# Crossover from generation-limited to diffusion-limited inversion supply

An inversion layer that is fed neither by a contact nor by light depends on thermal generation in the semiconductor beneath the gate. Electrons born in the depletion layer arrive at a rate proportional to the intrinsic density $n_i$. Electrons born in the neutral body arrive by diffusion, at a rate proportional to $n_i^2$. The two supplies are equal when $n_i$ reaches

$$n_\times=\frac{N\,W\,L}{D\,\tau_g},$$

where $N$ is the doping density, $W$ the width of the generating zone, $\tau_g$ the generation lifetime, and $D$ and $L$ the diffusion coefficient and diffusion length of the minority carriers. As $n_i$ passes $n_\times$, the activation energy of the supply rises from a value with leading term $E_g/2$ to one with leading term $E_g$, the band gap.

We derive this first from the continuity equation and then by counting single electrons. We then evaluate it for a model channel of the In$_{0.53}$Ga$_{0.47}$As type between 300 K and 420 K.

## Model and conventions

**Geometry.** A gate oxide covers a uniform p-type body with $N$ ionised acceptors per unit volume. The coordinate $x$ runs from the oxide interface into the body, which extends to infinity. The elementary charge is $q$, Boltzmann's constant is $k$, and current densities are given as magnitudes.

**Supply.** Electrons that reach the interface are removed at once, as by a reverse-biased n-type contact beside the gate. The field carries every electron in the depletion layer to the interface before it can be recaptured. The supply $J$ is the steady current density delivered to this empty inversion layer.

**Electrostatics.** We use the depletion approximation and leave out trapped charge. With semiconductor permittivity $\varepsilon_s$ and surface band bending $\psi_s>0$, the band bending in the depletion layer and the depth of that layer are

$$\psi(x)=\psi_s\left(1-\frac{x}{x_d}\right)^2,\qquad x_d=\sqrt{\frac{2\varepsilon_s\psi_s}{qN}}. \tag{1}$$

By Gauss's law, a gate stack with capacitance $C_{ox}$ per area sets $\psi_s$ through $V_G-V_{FB}=\psi_s+qNx_d/C_{ox}$, where $V_G-V_{FB}$ is the gate voltage measured from flat band. Holes stay in equilibrium with the body, so their density is $p=Ne^{-q\psi/kT}$.

**Bands.** The bands are parabolic with constant masses, and the carriers are non-degenerate. Over the temperature range of interest the gap is taken as linear, $E_g=E_0-aT$, so $E_0$ is the intercept of that line at zero temperature. If $N_{c0}$ and $N_{v0}$ are the effective densities of states at a reference temperature $T_0$, then

$$n_i=n_*\left(\frac{T}{T_0}\right)^{3/2}e^{-E_0/2kT},\qquad n_*=\sqrt{N_{c0}N_{v0}}\;e^{a/2k}. \tag{2}$$

**Traps.** Generation and recombination proceed through one kind of trap, with uniform density $N_t$, whose level lies at the intrinsic Fermi level. Its capture coefficients for electrons and holes are $c_n$ and $c_p$. We define

$$\tau_n=\frac{1}{c_nN_t},\qquad \tau_p=\frac{1}{c_pN_t},\qquad \tau_g=\tau_n+\tau_p,\qquad \theta=\frac{\tau_g\,n_i}{\tau_n N}. \tag{3}$$

We require $\theta\ll1$. Since $\tau_g>\tau_n$, this includes the condition $n_i\ll N$.

**Activation energy.** With $\beta=1/kT$, the activation energy is the local slope of the Arrhenius plot,

$$E_a=-\frac{d\ln J}{d\beta}=kT^2\,\frac{d\ln J}{dT}. \tag{4}$$

The quantities $D$, $\tau_n$ and $\tau_p$ are taken as independent of temperature, and the gate bias is adjusted to hold $W$ fixed.

## First derivation: the continuity equation

### Splitting the current

For a trap at the intrinsic level, the steady-state Shockley–Read–Hall law gives the net generation rate per volume at electron density $n$ and hole density $p$:

$$G=\frac{n_i^2-np}{\tau_p\,(n+n_i)+\tau_n\,(p+n_i)}. \tag{5}$$

Let $\Phi(x)$ be the electron flux directed toward the interface. In the steady state, continuity requires $d\Phi/dx=-G$. Integrating across the depletion layer gives

$$J=q\Phi(0)=q\int_0^{x_d}G\,dx+q\Phi(x_d)\equiv J_{\rm gen}+J_{\rm diff}. \tag{6}$$

The first term is produced inside the depletion layer, and the second enters across its edge.

### The depletion layer

Because electrons are swept out, we set $n\ll n_i$ and $np\ll n_i^2$ in Eq. (5). Then

$$G=\frac{n_i^2}{\tau_g n_i+\tau_n p}=\frac{n_i}{\tau_g}\,\frac{1}{1+\theta^{-1}e^{-q\psi/kT}}.$$

The last factor is close to one where the band bending is large, and it falls to about $\theta$ at the depletion edge. Its integral defines the generation width:

$$J_{\rm gen}=\frac{qn_iW}{\tau_g},\qquad W=\int_0^{x_d}\frac{dx}{1+\theta^{-1}e^{-q\psi/kT}}. \tag{7}$$

The integrand is below one, so $W$ is smaller than $x_d$. It equals one half where $q\psi=kT\ln(1/\theta)$, which by Eq. (1) is a distance $\lambda$ inside the depletion edge. For $x_d>\lambda$, replacing the integrand by a step at that point gives the step form

$$W\approx x_d-\lambda,\qquad \lambda=\sqrt{\frac{2\varepsilon_s kT\ln(1/\theta)}{q^2N}}. \tag{8}$$

### The neutral body

In the body $p=N$, and $n$ does not exceed its equilibrium value $n_0=n_i^2/N$. With $\theta\ll1$, the denominator of Eq. (5) reduces to $\tau_nN$, so $G=(n_0-n)/\tau_n$.

Let $y=x-x_d$ be the distance from the depletion edge. With no field in the body, Fick's law gives $\Phi=D\,dn/dy$, and continuity becomes

$$D\,\frac{d^2n}{dy^2}=\frac{n-n_0}{\tau_n}. \tag{9}$$

The depletion edge is a sink, so $n(0)=0$, and $n$ stays bounded at large $y$. The solution is

$$n(y)=n_0\left(1-e^{-y/L}\right),\qquad L=\sqrt{D\tau_n}.$$

Its gradient at the edge is $n_0/L$, and therefore

$$J_{\rm diff}=\frac{qDn_0}{L}=\frac{qn_i^2D}{NL}. \tag{10}$$

### The crossover and the slope

Dividing Eq. (10) by Eq. (7) gives the ratio of the two supplies:

$$r=\frac{J_{\rm diff}}{J_{\rm gen}}=\frac{n_i}{n_\times},\qquad n_\times=\frac{NWL}{D\tau_g}. \tag{11}$$

Depletion generation is the larger supply for $n_i<n_\times$, and diffusion is the larger for $n_i>n_\times$. The total is

$$J=\frac{qW}{\tau_g}\,n_i\left(1+\frac{n_i}{n_\times}\right). \tag{12}$$

In this expression $n_i$ carries the whole temperature dependence. Differentiating Eq. (2) gives

$$E_i\equiv kT^2\,\frac{d\ln n_i}{dT}=\frac{E_0}{2}+\frac32kT=\frac{E_g}{2}+\frac{(a+3k)\,T}{2}. \tag{13}$$

From Eq. (12), $d\ln J/d\ln n_i=1+r/(1+r)$. The chain rule then yields

$$E_a=E_i\,\frac{1+2r}{1+r}. \tag{14}$$

The activation energy tends to $E_i$ for $r\ll1$, equals $\tfrac32E_i$ at the crossover, and tends to $2E_i$ for $r\gg1$. When $(a+3k)T\ll E_g$, the two limits are $E_g/2$ and $E_g$.

## Second derivation: counting single electrons

This route uses neither the rate law (5) nor the differential equation (9). The steady flux is the number of electrons born per unit time at each depth, multiplied by the probability that such an electron reaches the interface, and summed over depth.

### How often a trap releases an electron

Let $e_n$ and $e_p$ be the rates at which a filled trap emits an electron and an empty trap emits a hole. In an equilibrium with $n=p=n_i$, a trap at the intrinsic level is half filled. Detailed balance between capture and emission then fixes

$$e_n=c_nn_i,\qquad e_p=c_pn_i.$$

Follow one trap through a cycle. It starts empty and waits a mean time $1/e_p$ until it emits a hole and becomes filled. It then waits a mean time $1/(e_n+c_pp)$ until it either emits the electron or captures a hole. The first outcome releases a conduction electron and has probability $e_n/(e_n+c_pp)$. The second returns the trap to its starting state with nothing gained.

By the renewal–reward theorem for independent cycles, the long-run yield per unit time is the yield per cycle divided by the mean cycle time. The birth rate per volume is thus

$$g=N_t\,\frac{e_n/(e_n+c_pp)}{1/e_p+1/(e_n+c_pp)}=N_t\,e_n f,\qquad f=\frac{e_p}{e_n+e_p+c_pp}.$$

Here $f$ is the fraction of the time that the trap is filled. With the definitions (3),

$$g=\frac{n_i}{\tau_n}\,f,\qquad f=\frac{\tau_nn_i}{\tau_gn_i+\tau_np}. \tag{15}$$

Where holes are absent, $f=\tau_n/\tau_g$. In the neutral body, hole capture keeps the traps nearly empty, and $f=n_i/N$ to leading order in $\theta$. The birth rates in the two regions are

$$g_{\rm dep}=\frac{n_i}{\tau_g},\qquad g_{\rm body}=\frac{n_i^2}{N\tau_n}=\theta\,g_{\rm dep}. \tag{16}$$

### How many of the electrons are collected

Every electron born in the depletion layer is collected. That layer therefore delivers $\int_0^{x_d}g\,dx=g_{\rm dep}W$, where $W$ is the depth integral of the filled fraction relative to its hole-free value $\tau_n/\tau_g$. Inserting $p=Ne^{-q\psi/kT}$ in Eq. (15) shows that this is the width written out in Eq. (7).

An electron born in the body performs a random walk until it is captured or touches the depletion edge. The traps are nearly all empty, so capture occurs at the constant rate $c_nN_t=1/\tau_n$. A captured electron is re-emitted with probability $e_n/(e_n+c_pN)$, which is less than $\theta$, so we count capture as final. The time $t$ available for the walk then has the probability density $e^{-t/\tau_n}/\tau_n$.

The displacement of a free Brownian walker after time $t$ is Gaussian with variance $2Dt$. Consider a walker that starts a distance $y$ from the edge. Once it has touched the edge, its free continuation is equally likely to end on either side. The probability of having touched the edge is therefore twice the probability of ending beyond it, which is the reflection principle:

$$P(y,t)=2\int_y^\infty\frac{e^{-z^2/4Dt}}{\sqrt{4\pi Dt}}\,dz=\operatorname{erfc}\frac{y}{2\sqrt{Dt}}. \tag{17}$$

Summing over starting points gives the effective depth from which walkers with time $t$ are collected:

$$\int_0^\infty P(y,t)\,dy=2\sqrt{\frac{Dt}{\pi}}.$$

Averaging over the available time, with $\Gamma(3/2)=\sqrt\pi/2$, gives the collection depth

$$\int_0^\infty 2\sqrt{\frac{Dt}{\pi}}\;\frac{e^{-t/\tau_n}}{\tau_n}\,dt=2\sqrt{\frac{D\tau_n}{\pi}}\;\Gamma(3/2)=\sqrt{D\tau_n}=L. \tag{18}$$

The body thus delivers as many electrons as are born in a slab of thickness $L$.

### Comparing the two counts

The total supply is

$$J=q\,(g_{\rm dep}W+g_{\rm body}L)=q\,g_{\rm dep}\,(W+\theta L). \tag{19}$$

The body generates more slowly per volume by the factor $\theta$, but it is drained over a depth $L$ instead of $W$. The two counts are equal when

$$\theta=\frac{W}{L},\qquad\text{that is,}\qquad n_i=N\,\frac{W}{L}\,\frac{\tau_n}{\tau_g}. \tag{20}$$

Substituting $\tau_n=L^2/D$ turns the right-hand side into $NWL/(D\tau_g)$, which is $n_\times$.

### The activation energy as a mean energy

The product $n_i^2$ is a Boltzmann sum over electron–hole pairs. For parabolic bands and kinetic energies $E_e$ and $E_h$,

$$n_i^2\propto\int_0^\infty\!\!\int_0^\infty\sqrt{E_eE_h}\;e^{-\beta(E_g+E_e+E_h)}\,dE_e\,dE_h.$$

Because $\beta E_g=\beta E_0-a/k$, the slope $a$ contributes a constant factor. Applying $-d/d\beta$ to the logarithm of the sum gives $E_0$ plus the two mean kinetic energies. Each of these is $kT\,\Gamma(5/2)/\Gamma(3/2)=\tfrac32kT$, so the energy associated with one pair is

$$E_{\rm pair}=E_0+3kT.$$

Each factor of $n_i$ in a rate contributes half of $E_{\rm pair}$ to its activation energy. In the hole-free zone the filled fraction $f$ is constant, and the emission rate $e_n$ supplies one such factor. In the body, $f=n_i/N$ supplies a second one: the trap must first be filled against hole capture and must then emit.

The logarithmic derivative of a sum is the mean of the logarithmic derivatives of its terms, weighted by their shares. By Eq. (19), the share of the body is $\phi=\theta L/(W+\theta L)$. Hence

$$E_a=(1-\phi)\,\frac{E_{\rm pair}}{2}+\phi\,E_{\rm pair}=(1+\phi)\,\frac{E_{\rm pair}}{2}. \tag{21}$$

Since $E_{\rm pair}=2E_i$ and $\phi=r/(1+r)$, this reproduces Eq. (14).

## What each route assumes

**Both routes** rest on the model stated at the outset:

- The body is uniform, non-degenerate and semi-infinite, and holes are in equilibrium with it.
- The state is steady, and the inversion layer is kept empty.
- One trap at the intrinsic level provides all generation, and the field leaves its rates unchanged. The model contains no interface traps, band-to-band transitions, tunnelling or impact ionisation.
- The parameter $\theta$ is small. By Eq. (20), meeting this condition at the crossover is the same as requiring $W\ll L$.
- For the activation energy, $W$, $D$ and the lifetimes are held constant. Otherwise Eqs. (7) and (10) add $kT^2\,d\ln(W/\tau_g)/dT$ to the generation limit and $kT^2\,d\ln(D/L)/dT$ to the diffusion limit.

**The continuity route** treats the carriers as smooth densities. It takes the Shockley–Read–Hall law as a local relation and linearises it in the body. It assumes Fick's law with constant $D$ and no drift, and it represents the sink by the boundary condition $n=0$ at the depletion edge. It obtains the activation energy by differentiating the closed form (2).

**The counting route** treats trap transitions as random events without memory, with rates fixed by detailed balance. It assumes that electrons move independently in unbiased Brownian paths, and that the time to capture is independent of the path. It represents the sink by absorption at first contact. It obtains the activation energy from mean energies in a Boltzmann sum.

The two descriptions of the sink are equivalent. Averaging Eq. (17) over the available time gives the collection probability from depth $y$:

$$\int_0^\infty P(y,t)\,\frac{e^{-t/\tau_n}}{\tau_n}\,dt=e^{-y/L}.$$

This is the fractional electron deficit $1-n(y)/n_0$ found in the first route.

## A model channel from 300 K to 420 K

The following parameters are assumed round values for a model channel of the In$_{0.53}$Ga$_{0.47}$As type. All numerical results below belong to this model and are not measured properties of the alloy.

| Assumed parameter | Value |
|---|---|
| Gap intercept $E_0$ | 0.85 eV |
| Gap slope $a$ | 0.35 meV/K |
| $N_{c0}$ at $T_0$ = 300 K | 2 × 10¹⁷ cm$^{-3}$ |
| $N_{v0}$ at $T_0$ | 8 × 10¹⁸ cm$^{-3}$ |
| Relative permittivity | 14 |
| Acceptor density $N$ | 10¹⁶ cm$^{-3}$ |
| Diffusion coefficient $D$ | 100 cm$^2$/s |
| Lifetimes $\tau_n$ and $\tau_p$ | 100 ns and 200 ns |
| Generation width $W$ | 200 nm |

These values give $\tau_g$ = 300 ns, $L$ = 31.6 µm and $n_\times$ = 2.11 × 10¹³ cm$^{-3}$. The parameter $\theta$ rises with temperature and reaches 0.038 at 420 K, so it stays small across the range.

### Crossover temperature

Set $n_i=n_\times$ in Eq. (2) and write $u=E_0/3kT$. Raising both sides to the power $2/3$ and rearranging gives

$$u\,e^{u}=\frac{E_0}{3kT_0}\left(\frac{n_*}{n_\times}\right)^{2/3},\qquad T_\times=\frac{E_0}{3ku}. \tag{22}$$

The positive root $u$ is the principal branch of the Lambert function of the right-hand side. For the model, $T_\times$ = 370 K. Equations (2), (7), (10) and (14) give the following values.

| $T$ (K) | $n_i$ (cm$^{-3}$) | $J_{\rm gen}$ (A/cm$^2$) | $J_{\rm diff}$ (A/cm$^2$) | $E_a$ (eV) |
|---|---|---|---|---|
| 300 | 6.99 × 10¹¹ | 7.46 × 10⁻⁶ | 2.47 × 10⁻⁷ | 0.479 |
| 330 | 3.59 × 10¹² | 3.84 × 10⁻⁵ | 6.54 × 10⁻⁶ | 0.536 |
| 360 | 1.42 × 10¹³ | 1.52 × 10⁻⁴ | 1.03 × 10⁻⁴ | 0.662 |
| 390 | 4.60 × 10¹³ | 4.91 × 10⁻⁴ | 0.00107 | 0.801 |
| 420 | 1.27 × 10¹⁴ | 0.00136 | 0.00816 | 0.890 |

### Reading the Arrhenius plot

The change of slope is gradual. The diffusion share grows from one fifth at 338 K to four fifths at 407 K. A straight line through the two end points of the table has a slope of 0.644 eV, which lies between the two limits and represents neither mechanism.

The total supply bends smoothly from the shallow line of $J_{\rm gen}$ on the cold side toward the line of $J_{\rm diff}$, which is twice as steep, on the hot side. The three currents are plotted against $\beta=1/kT$, from 420 K on the left to 300 K on the right, with $W$ held at 200 nm and $D$ and the lifetimes constant. The two components cross at $T_\times$ = 370 K, where the total is twice either one.

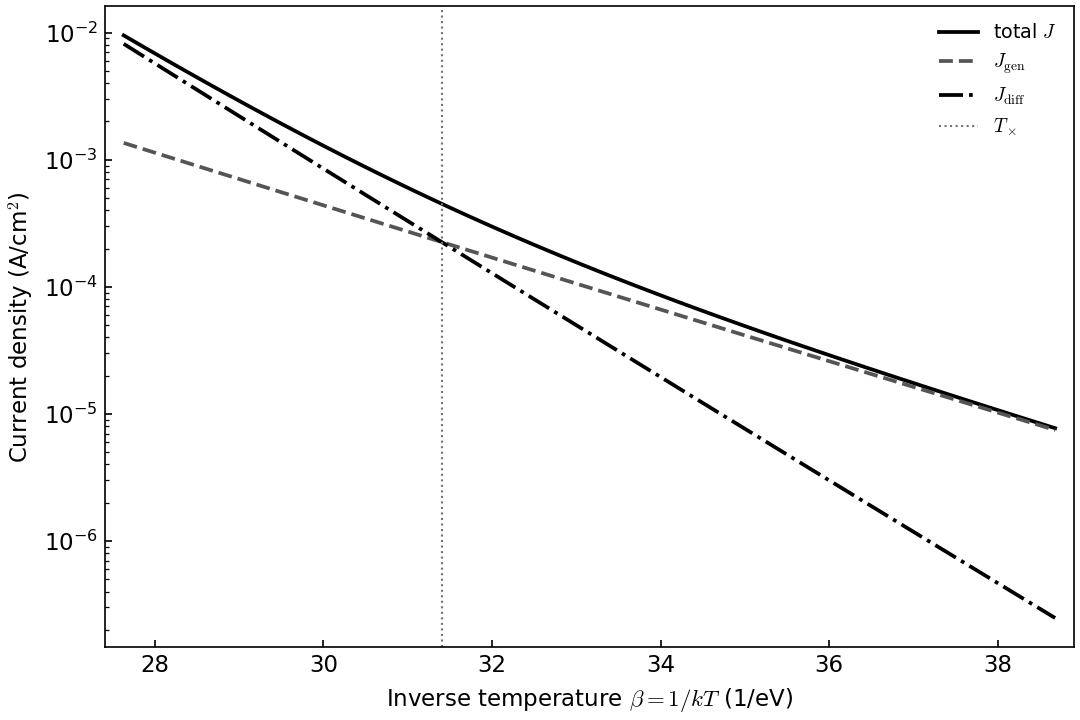

At $T_\times$ the limits are $E_i$ = 0.473 eV and $2E_i$ = 0.946 eV, while the gap is 0.721 eV. The limits exceed $E_g/2$ and $E_g$ because of the term $(a+3k)T$ in Eq. (13). The slope at the crossover is 0.709 eV, close to the gap itself. In this model, therefore, an activation energy near $E_g$ occurs while half of the supply still comes from the depletion layer.

Equation (12) separates the two mechanisms without reference to slopes on the Arrhenius plot. At fixed $W$, a plot of $J/n_i$ against $n_i$ is a straight line with intercept $qW/\tau_g$ and slope $qD/(NL)$. The intercept divided by the slope is $n_\times$.

### Effect of the gate bias

By the step form (8), holding $W$ at 200 nm takes a band bending of 0.953 V at 300 K and 0.727 V at 420 K. At these two biases the full integral (7) gives 201 nm and 206 nm.

If the band bending is instead left at 0.953 V, the step form gives a width that grows to 249 nm at 420 K. Solving Eq. (20) with this temperature-dependent width moves the crossover up to 373 K. The oxide capacitance affects the crossover through $\psi_s$, and hence through $W$.

### Effect of interface traps

Now add interface traps at the intrinsic level, with areal density $N_s$ and capture coefficients $c_n'$ and $c_p'$, at a surface free of both carriers. By the cycle argument, each one releases an electron in a mean time $1/(c_n'n_i)+1/(c_p'n_i)$. Together they supply $qn_is$, with

$$s=N_s\,\frac{c_n'c_p'}{c_n'+c_p'}.$$

This current is proportional to $n_i$, so it adds to the generation term, and the crossover density becomes

$$n_\times=\frac{NL}{D}\left(\frac{W}{\tau_g}+s\right).$$

In the model $W/\tau_g$ is 66.7 cm/s. An assumed constant $s$ of 100 cm/s raises the crossover temperature to 394 K. Reducing the interface trap density at fixed $W$ thus lowers both the total supply and the crossover temperature.

### Effect of a thin body

Return to a trap-free interface, and let the neutral body end at $y=H$ on a barrier that passes no electrons and generates none. The boundary condition there is $dn/dy=0$, and the solution of Eq. (9) becomes

$$n(y)=n_0\left[1-\frac{\cosh\big((H-y)/L\big)}{\cosh(H/L)}\right].$$

Its gradient at the depletion edge is $(n_0/L)\tanh(H/L)$, so

$$J_{\rm diff}=\frac{qn_i^2D}{NL}\tanh\frac{H}{L},\qquad n_\times=\frac{NWL}{D\tau_g}\coth\frac{H}{L}.$$

For an assumed neutral thickness of 1.0 µm, the ratio $J_{\rm diff}/J_{\rm gen}$ reaches 0.19 at 420 K. This thin model channel stays generation-limited over the whole range from 300 K to 420 K.